Dear colleague,

If a breakdown path may step to any of 9 cells in the next layer instead of running straight down, the number of paths through $n$ layers is multiplied by $9^{n-1}$. At low defect density the Weibull slope with respect to cell occupancy then stays $n$, while the critical occupancy falls by the factor $9^{(n-1)/n}$. I derive both statements below, with their leading corrections and the crossovers for a 2 nm oxide.

## The model and its dimensionless groups

Divide a square gate oxide of side $L$ and thickness $d$ into cubic cells of an assumed side $a$, with periodic lateral boundaries. Defects are placed independently, with Poisson statistics and mean volume density $\rho$. A cell is defective if it holds at least one.

The quantities $L$, $d$, $a$ and $\rho$ involve the single dimension of length, so they form three independent groups:

$$n=\frac da,\qquad N=\frac{L^2}{a^2},\qquad x=\rho a^3 .$$

Here $n$ counts the layers and $N$ the cells per layer. The occupancy, the probability that a cell is defective, is $p=1-e^{-x}$, and I write $q=1-p$.

A path takes one cell from each layer, each lying in the $s\times s$ block centred below its predecessor, with $s$ odd. Steps within a layer and backward steps are excluded. The number of choices per step, $z=s^2$, is a fourth dimensionless parameter: $z=1$ is the column rule and $z=9$ the diagonal rule. Unless I say otherwise, $n\ge2$ and $L/a\ge 2s-1$, so that the lateral offsets reached in two steps are distinct.

The oxide fails when all cells of at least one path are defective. With $F$ the failure probability, define $W=-\ln(1-F)$. The Weibull slope with respect to occupancy is $d\ln W/d\ln p$. Under the column rule the $N$ paths are independent, so

$$W_{\rm col}=-N\ln(1-p^n). \tag{1}$$

## Small occupancy

A path has $N$ starting cells and $z$ choices at each of its $n-1$ steps. There are thus $M=Nz^{n-1}$ paths, and the mean number of fully defective ones is

$$\mu=Nz^{n-1}p^n .$$

For $z>1$ paths share cells, so I use inclusion–exclusion. A family of $k$ paths that covers $l$ cells contributes $(-1)^{k+1}p^l$ to $F$. Single paths give $\mu$. A family covering $n+1$ cells has two cells in one layer and one in each of the others, so it is a pair of paths differing in a single layer. Counting these pairs gives the first correction.

If the pair differs in the top or bottom layer, the shared part can be chosen in $Nz^{n-2}$ ways and the two end cells in $z(z-1)/2$ ways. The two ends together give $M(z-1)$ pairs.

For an interior layer, let $m(v)$ be the number of its cells that link a cell above to a cell below at lateral offset $v$. Summing over offsets counts all two-step paths, so $\sum_v m=z^2$. Along one axis, an offset $k$ with $|k|<s$ has $s-|k|$ links, and the squares of these numbers sum to $s(2s^2+1)/3$. The two axes multiply:

$$g=\sum_v m^2=\frac{z(2z+1)^2}{9}.$$

The number of ways to pick two links is $\sum_v m(m-1)/2=(g-z^2)/2$. The cell above and the remaining $n-3$ steps supply a factor $Nz^{n-3}$, and there are $n-2$ interior layers. The total number of pairs is therefore $Mc_n$, with

$$c_n=z-1+(n-2)\frac{g-z^2}{2z^2}=(z-1)\left[1+\frac{(n-2)(4z-1)}{18z}\right]. \tag{2}$$

For the diagonal rule, $c_n=8+\tfrac{140}{81}(n-2)$.

In $W=F+F^2/2+\dots$ the square starts at $p^{2n}$, which is beyond $p^{n+1}$ for $n\ge2$. Hence

$$W=Nz^{n-1}p^n\left[1-c_np+O(p^2)\right],\qquad \frac{d\ln W}{d\ln p}=n-c_np+O(p^2). \tag{3}$$

Groups of paths that share no cell are independent and add in $\ln(1-F)$. Each coefficient of the series thus counts connected families, and is proportional to $N$ on a gate wider than those families.

At leading order the diagonal rule lifts the plot of $\ln W$ against $\ln p$ by $(n-1)\ln 9$ without tilting it. Shared cells then bend it downward. I define the crossover as the point where the first correction in (3) reaches a chosen fraction $\varepsilon$, which is $p_\times=\varepsilon/c_n$, and I take $\varepsilon$ = 0.1.

## Bounds that hold at every area

Two inequalities for independent cells control the remainder. The events "this path is not fully defective" all become less likely as defects are added, so Harris's inequality gives $1-F\ge(1-p^n)^M$. Janson's inequality gives $1-F\le e^{-\mu+\Delta}$, where $\Delta$ sums the probability that both paths are defective over all unordered pairs of distinct paths sharing a cell.

A pair differing in $j$ layers contributes $p^{n+j}$ to $\Delta$, and the pairs with $j=1$ give $\mu c_np$. For $2\le j\le n-1$, choose the $j$ layers and build the second path outward from a shared cell. Each new cell has at most $z$ positions, so a path has at most $\binom nj z^j$ such partners. It follows that

$$1-c_np-r_n\;\le\;\frac W\mu\;\le\;\frac{-\ln(1-p^n)}{p^n},\qquad r_n=\frac12\sum_{j=2}^{n-1}\binom nj(zp)^j, \tag{4}$$

with $r_2=0$. Neither bound contains $N$, and both tend to 1 as $p\to0$ at fixed $n$ and $z$. For the diagonal rule this proves the low-density law

$$F\simeq1-\exp\left(-9^{\,n-1}Np^n\right). \tag{5}$$

At fixed $n$ its condition is $9p\ll1$. It does not require $\mu\ll1$, so on a large gate you can use it at failure probabilities of order one.

## The critical occupancy

Let $p_*$ be the occupancy at which $W$ reaches a level $W_*$. For numbers I take $W_*$ = 1, a failure probability of 63.2 percent. Inverting (3) gives

$$p_*=p_0\left[1+\frac{c_n}{n}p_0+O(p_0^2)\right],\qquad p_0=\left(\frac{W_*}{Nz^{n-1}}\right)^{1/n}. \tag{6}$$

For columns, (1) gives $p_{\rm col}=(1-e^{-W_*/N})^{1/n}$. This differs from $(W_*/N)^{1/n}$ by the relative amount $-W_*/(2nN)$ at leading order. Since $W_*/N=z^{n-1}p_0^n$, that difference is of second or higher order in $p_0$. The reduction factor is therefore

$$G=\frac{p_{\rm col}}{p_*}=G_0\left[1-\frac{c_n}{n}p_0+O(p_0^2)\right],\qquad G_0=z^{(n-1)/n}. \tag{7}$$

For $z=9$ this is the factor $9^{(n-1)/n}$, diminished by the overlap of paths. The relative correction to $p_*$ is $n$ times smaller in magnitude than that to $W$.

Because $W$ increases with $p$, (4) also brackets the answer: $p_-\le p_*\le p_+$. Here $p_-=(1-e^{-W_*/M})^{1/n}$, and $p_+$ is the smallest positive root of $\mu(1-c_np-r_n)=W_*$, when such a root exists. Thus $p_{\rm col}/p_+\le G\le p_{\rm col}/p_-$.

## Occupancy near one

Now take $z=9$ and let $q\to0$ at fixed $N$ and $n$. Survival needs at least one intact cell in each of the $N$ columns, so the leading term comes from arrangements with one per column.

Suppose two neighbouring columns have their intact cells at different depths. A path can descend the column whose intact cell is deeper, step diagonally to avoid that cell, and finish in the other column. To block all paths, the intact cells must therefore fill one layer, which can be done in $n$ ways. Hence $1-F=nq^N[1+O(q)]$. Using $1-p^n=nq[1+O(q)]$ in (1) for comparison,

$$W=N\ln\frac1q-\ln n+O(q),\qquad W_{\rm col}=N\ln\frac1q-N\ln n+O(q).$$

The ratio $W/W_{\rm col}$, which starts from $9^{n-1}$ at small $p$, approaches 1 as $1+(1-1/N)\ln n/\ln(1/q)$. The path-counting factor thus disappears in this limit.

## Large and small gates

At fixed cell size and thickness, (6) gives the area scaling

$$\frac{d\ln p_*}{d\ln N}=-\frac1n\left[1+\frac{c_n}{n}p_0+\dots\right].$$

The correction decays as $N^{-1/n}$, more slowly the more layers there are. Since $p_0$ depends on $W_*/N$, lowering the failure level acts like enlarging the gate. Setting $c_np_0=\varepsilon$ locates the crossover:

$$N_\times=\frac{W_*}{z^{n-1}}\left(\frac{c_n}{\varepsilon}\right)^n,\qquad L_\times=\frac dn\sqrt{N_\times}. \tag{8}$$

The smallest gate with nine distinct targets has $3\times3$ cells. It lies outside the width premise of (2), but I can solve it directly. Every cell connects to every cell of the next layer, so failure requires just one defective cell in each layer:

$$F=(1-q^9)^n=(9p)^n(1-4np+\dots).$$

The leading term is still $\mu$, with $N=9$. The critical occupancy is

$$p_*=1-\left[1-(1-e^{-W_*})^{1/n}\right]^{1/9}.$$

For $n=2$, 3 and 4 this gives $G$ = 2.01, 2.42 and 2.60, each below its large-gate value $G_0$ = 3, 4.33 and 5.20.

## Thin films, thick films and long steps

For $n=1$ a path is a single cell. Then $F=1-q^N$ for every $z$, and $G=1$.

For the opposite limit write $p_0=z^{-1}(zW_*/N)^{1/n}$. As $n\to\infty$ at fixed $N$, $p_0$ tends to $1/z$ and $G_0=z[1-(\ln z)/n+\dots]$. For $z>1$, however, $c_n$ grows linearly with $n$, so $c_np_0$ grows without bound and this limit leaves the range of (6). The crossover thickness solves

$$c_n\left(\frac{zW_*}{N}\right)^{1/n}=z\varepsilon. \tag{9}$$

At any thickness the probability of a union is at most the sum of the probabilities, so $F\le\mu=(N/z)(zp)^n$. Under the diagonal rule, $F$ therefore vanishes with growing thickness at fixed $N$ whenever $p<1/9$.

As for the step length, $c_n$ vanishes at $z=1$, in agreement with (1). For large $z$, expand (2):

$$c_n=\frac{2n+5}{9}\,z-\frac{5n+8}{18}+\frac{n-2}{18z}.$$

The first term gives $c_np_0\simeq\tfrac19(2n+5)(zW_*/N)^{1/n}$. Longer steps lower $p_0$ as $z^{-(n-1)/n}$ but raise the correction as $z^{1/n}$. The crossover is at $z_\times\simeq(N/W_*)[9\varepsilon/(2n+5)]^n$, provided this value is large and the width premise holds.

## Numbers for the oxide

Take SiO₂ of thickness 2 nm under a gate of side 100 nm, with $z=9$ and two to four cells through the thickness. The cell sizes $a=d/n$ are assumed, so the entries describe the lattice model and are not measured properties of SiO₂. The critical density is $\rho_*=-\ln(1-p_*)/a^3$, evaluated with the first-order $p_*$.

| Quantity | $n=2$ | $n=3$ | $n=4$ |
|---|---|---|---|
| $a$ (nm) | 1 | 0.667 | 0.500 |
| $N$ | 10000 | 22500 | 40000 |
| $c_n$ | 8 | 9.73 | 11.5 |
| $p_\times$ | 0.0125 | 0.0103 | 0.00873 |
| $p_{\rm col}$ | 0.0100 | 0.0354 | 0.0707 |
| $p_0$ | 0.00333 | 0.00819 | 0.0136 |
| $p_*$, first order | 0.00338 | 0.00840 | 0.0141 |
| $\rho_*$ (cm⁻³) | 3.38 × 10¹⁸ | 2.85 × 10¹⁹ | 1.14 × 10²⁰ |
| $G_0$ | 3 | 4.33 | 5.20 |
| $G$, first order | 2.96 | 4.21 | 4.99 |
| Bounds on $G$ | 2.96 to 3.00 | 4.19 to 4.33 | 4.88 to 5.20 |
| $L_\times$ (nm) | 26.7 | 71.1 | 243 |

The gate is larger than the crossover size (8) for two and three layers, and smaller for four. Likewise, holding the finest lattice's $N$ fixed and treating $n$ as continuous, (9) puts the crossover at $n$ = 3.42. The bracket shows that $p_*$ exceeds the value $p_0$ from (5) by at most 1.38, 3.23 and 6.46 percent in the three cases.

The ratio $G/G_0$, taken to first order from (7), is plotted against the gate side $L$ for two, three and four layers, with $z=9$, $d$ = 2 nm and $W_*$ = 1. The overlap of paths keeps it below 1 by $c_np_0/n$, which decays as $L^{-2/n}$, so the full factor $9^{(n-1)/n}$ is approached more slowly the more layers there are. The shortfall equals $\varepsilon/n$ at $L_\times$, and on smaller gates the first-order curves are only a guide.

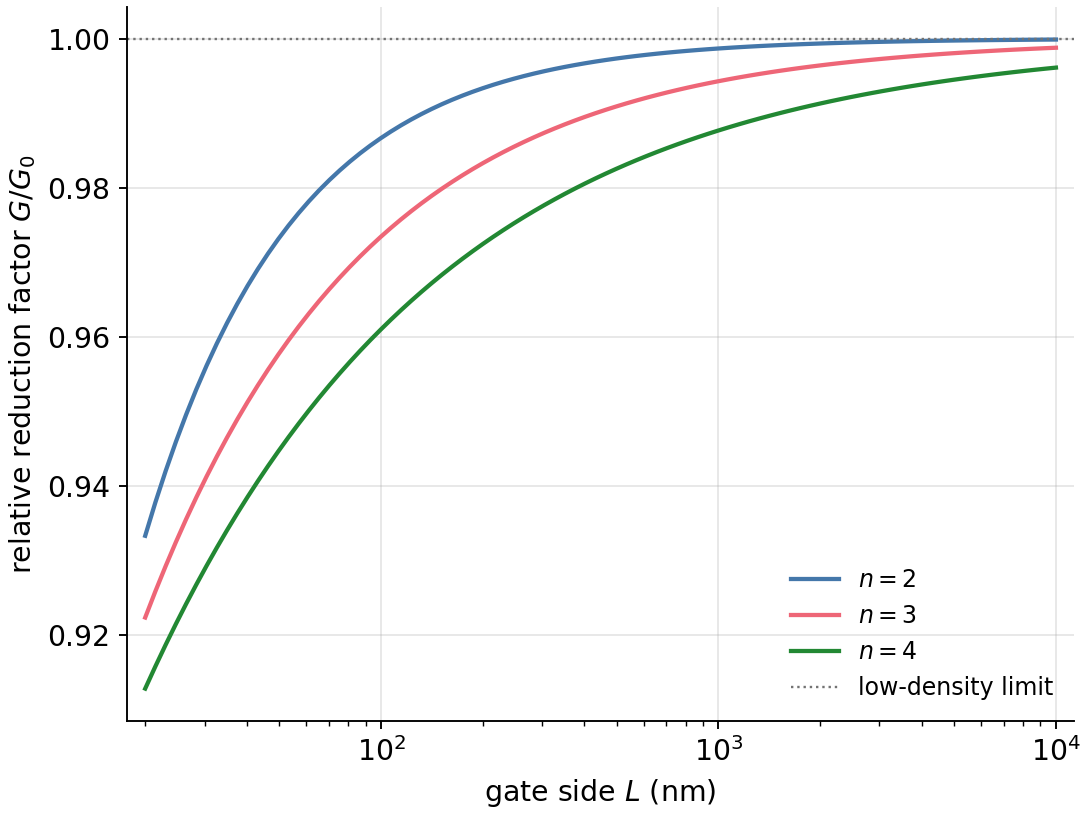

## What this means for your lifetimes

Assume that defects accumulate as $x=(t/\tau)^\gamma$, with a time scale $\tau$ independent of the step rule and an assumed exponent $\gamma$ = 0.5. Substituting $p=x-x^2/2+\dots$ in (3) gives the Weibull slope in time,

$$\beta=\frac{d\ln W}{d\ln t}=\gamma\left[n-\left(c_n+\frac n2\right)x+O(x^2)\right].$$

At the level $W_*$ one may put $x=p_0$ to this order. For the three lattices, $\beta$ = 0.985, 1.45 and 1.91, against the low-density values $n\gamma$ = 1, 1.50 and 2.

The lifetime is $t=\tau x^{1/\gamma}$, with $x=p+p^2/2+\dots$. From (6) and (7), the column and diagonal lifetimes have the ratio

$$\frac{t_{\rm col}}{t_*}=G_0^{1/\gamma}\left[1-\frac{p_0}{\gamma}\left(\frac{c_n}{n}-\frac{G_0-1}{2}\right)+\dots\right],$$

whose leading factor is 9, 18.7 and 27 for two, three and four layers.

At leading order $W=Nz^{n-1}(t/\tau)^{n\gamma}$, so $z$ and $\tau$ enter through the single combination $z^{n-1}\tau^{-n\gamma}$. In this regime your failure times cannot separate them, even if you vary the gate area. If you fit the column law to an oxide that obeys the diagonal rule, you recover the correct slope and area scaling, but a time scale $\tau$ too short by $9^{(n-1)/(n\gamma)}$ and a critical occupancy too high by $9^{(n-1)/n}$.